**Damping of apparent temperature oscillations by an absorbing film**

Dear colleague,

An isothermal, absorbing film on an opaque substrate makes a pyrometer reading oscillate with film thickness, even though the temperature $T$ is constant. To first order in the reflection from the buried interface, the departure from the thick-film reading is

$$\delta T_{\rm app}=-\frac{\lambda T^2}{c_2}\,2r_{01}r_{12}\,e^{-\alpha d}\cos\frac{4\pi nd}{\lambda},\qquad c_2=\frac{hc}{k_B}.$$

A model with one optical mode and three thermal sources gives the reading in closed form, and this formula is its first-order term.

**Premises and conventions**

The pyrometer looks along the surface normal at one vacuum wavelength $\lambda$. The film has thickness $d$, real index $n$ and intensity absorption coefficient $\alpha$. The amplitude $r_{01}$ is for light going from vacuum onto the film, and $r_{12}$ for light going from film onto substrate. Both are real, so absorption enters through propagation alone. No radiation arrives from the chamber or from behind the substrate. Thermal radiation follows Wien's law, with spectral strength proportional to $e^{-c_2/\lambda T}$.

One pass through the film multiplies the intensity by $a=e^{-\alpha d}$. It multiplies the amplitude by $g=\sqrt a\,e^{i\varphi/2}$, where $\varphi=4\pi nd/\lambda$ is the round-trip phase. The round trip contains two passes, so its amplitude factor is $g^2=a\,e^{i\varphi}$. This is why the damping is $e^{-\alpha d}$ and not $e^{-2\alpha d}$.

**The one-mode model**

Four amplitudes, normalised to carry unit flux, describe the light inside the film: $v$ leaves the surface downward, $p$ reaches the substrate, $w$ leaves the substrate upward, and $u$ reaches the surface. Three independent thermal sources of equal mean square strength $e^{-c_2/\lambda T}$ feed them: $s_1$ and $s_3$ from the film, for the downward and upward pass, and $s_2$ from the substrate. The equations are

$$v=-r_{01}u,\qquad p=g\,v+\sqrt{1-a}\;s_1,$$
$$w=r_{12}\,p+\sqrt{1-r_{12}^2}\;s_2,\qquad u=g\,w+\sqrt{1-a}\;s_3 .$$

Elimination of $v$, $p$ and $w$ gives

$$u=\frac{g\,r_{12}\sqrt{1-a}\,s_1+g\sqrt{1-r_{12}^2}\,s_2+\sqrt{1-a}\,s_3}{1+r_{01}r_{12}\,a\,e^{i\varphi}} .$$

The surface transmits the fraction $1-r_{01}^2$ of the flux in $u$. The sources are independent, so their mean squares add. The numerator contributes

$$a r_{12}^2(1-a)+a(1-r_{12}^2)+(1-a)=1-a^2r_{12}^2 .$$

With $\rho=r_{12}e^{-\alpha d}$ the emissivity is therefore

$$\varepsilon=\frac{(1-r_{01}^2)(1-\rho^2)}{1+2r_{01}\rho\cos\varphi+r_{01}^2\rho^2}.$$

It agrees with Kirchhoff's law: the reflection amplitude of the stack is $r=(r_{01}+\rho e^{i\varphi})/(1+r_{01}\rho e^{i\varphi})$, and $1-|r|^2$ is the same expression.

**From emissivity to reading**

A thick film has $\rho\to0$ and emissivity $\varepsilon_\infty=1-r_{01}^2$. Let the instrument be set to this value, so that the thick film reads $T$. The reading is defined by

$$\varepsilon_\infty e^{-c_2/\lambda T_{\rm app}}=\varepsilon\,e^{-c_2/\lambda T}.$$

Taking logarithms gives the closed form

$$\frac1{T_{\rm app}}=\frac1T+\frac{\lambda}{c_2}\left[\ln(1+2r_{01}\rho\cos\varphi+r_{01}^2\rho^2)-\ln(1-\rho^2)\right].$$

With another fixed emissivity setting, the thick film reads some $T_\infty$, and $T_\infty$ replaces $T$ in this equation and in its expansions.

**Comparison with the general statement**

Put $x=\lambda T/c_2$. Expansion of the closed form in $\rho$ gives

$$T_{\rm app}-T=-2xT\,r_{01}\rho\cos\varphi-xT\rho^2\left[1-r_{01}^2\cos2\varphi-4x\,r_{01}^2\cos^2\varphi\right]+O(\rho^3).$$

The first term is the general statement. The second is proportional to $e^{-2\alpha d}$, so the relative correction to the first-order amplitude itself fades as the film grows.

The model also has a damping law that needs no expansion. Hold $d$ fixed, and let $T_+$ and $T_-$ be the closed-form readings with $\cos\varphi$ replaced by $+1$ and $-1$. These are two smooth curves in $d$. In the difference of their reciprocals the term $\ln(1-\rho^2)$ cancels, which leaves

$$\tanh\left[\frac{c_2}{4\lambda}\left(\frac1{T_+}-\frac1{T_-}\right)\right]=r_{01}r_{12}\,e^{-\alpha d}.$$

The left side decays as a pure exponential, for any real $r_{01}$ and $r_{12}$ of magnitude below 1.

**Numbers for a model SiGe film on Si**

Take $T=$ 850 K and $\lambda=$ 950 nm. The optical parameters are assumed: film index 4.0, substrate index 3.8 and $\alpha=$ 2000 cm⁻¹. The results below belong to this model. The real-index Fresnel formulas give

$$r_{01}=\frac{1-n}{1+n},\qquad r_{12}=\frac{n-n_s}{n+n_s},$$

with $n_s$ the substrate index, hence $r_{01}=$ −0.600 and $r_{12}=$ 0.0256. The temperature scale $\lambda T^2/c_2$ is 47.7 K, and the first-order amplitude before damping is 1.47 K. One oscillation takes a thickness $\lambda/2n=$ 119 nm, over which the amplitude falls by the factor 0.9765.

The table compares the closed form with the first-order formula after $N=2nd/\lambda$ oscillations.

| $N$ | $d$ (nm) | $e^{-\alpha d}$ | $T_{\rm app}-T$, closed form (K) | $\delta T_{\rm app}$, first order (K) |
|---|---|---|---|---|
| 4 | 475.0 | 0.909 | 1.320 | 1.335 |
| 4.5 | 534.4 | 0.899 | -1.333 | -1.319 |
| 40 | 4750 | 0.387 | 0.565 | 0.568 |
| 40.5 | 4809 | 0.382 | -0.564 | -0.561 |

The signs follow from $r_{01}r_{12}<0$: whole $N$ reads high and half-odd $N$ reads low. The gap between the last two columns shrinks from the first row to the third by the factor 0.181. The second-order term predicts $e^{-2\alpha(d_3-d_1)}=$ 0.181, where $d_1$ and $d_3$ are the thicknesses in those rows.

At the thickness of the first row the two curves stand at $T_+=$ 851.32 K and $T_-=$ 848.65 K. Inserted in the hyperbolic tangent, these readings return $r_{01}r_{12}e^{-\alpha d}=$ −0.0140.

Within the model, if the first-order amplitude before damping exceeds a chosen resolution $\delta$, the damped amplitude drops to $\delta$ at the thickness

$$d_\delta=\frac1\alpha\ln\frac{2\lambda T^2|r_{01}r_{12}|}{c_2\,\delta}.$$

For $\delta=$ 0.1 K the model film reaches this point at 1.34 × 10⁴ nm. Beyond it, the first-order oscillation about the thick-film reading stays below $\delta$.

The damping of the oscillation down to the resolution $\delta$ is shown by the closed-form curves $T_+-T$ and $T_--T$, which bound the reading at each thickness, for $T=$ 850 K, $\lambda=$ 950 nm, $\alpha=$ 2000 cm⁻¹, $n=$ 4.0 and $n_s=$ 3.8. The two curves close in on the thick-film reading from above and below, and near $d_\delta$ they enter the band between $-\delta$ and $+\delta$, with $\delta=$ 0.1 K.

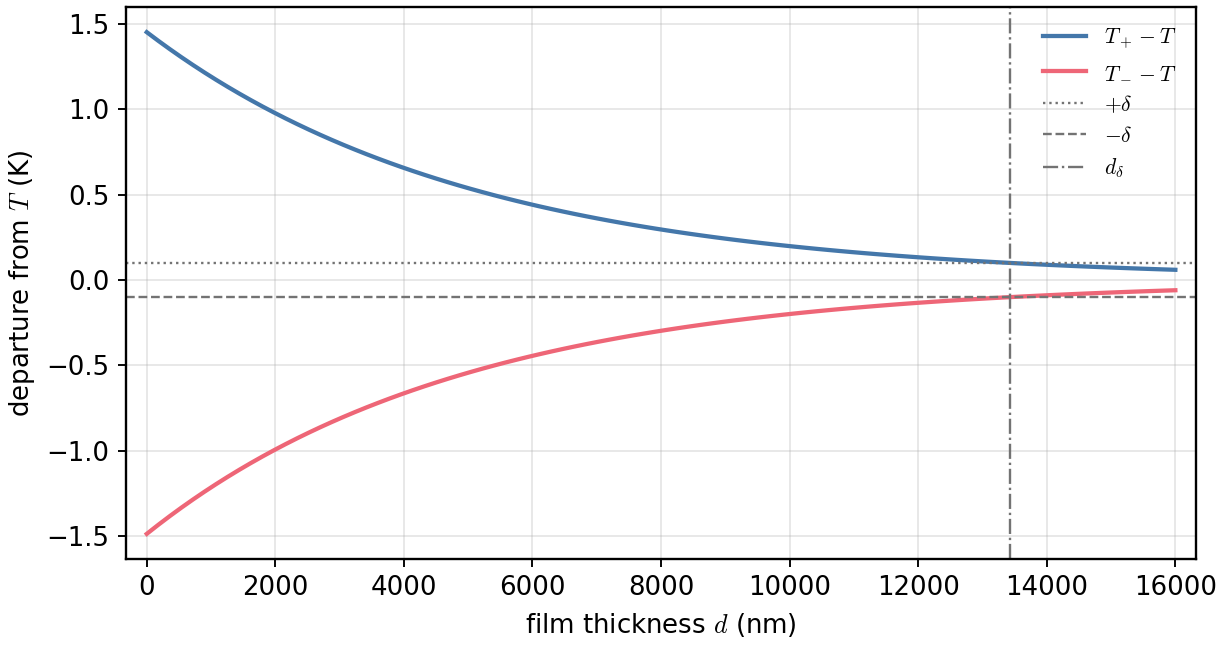

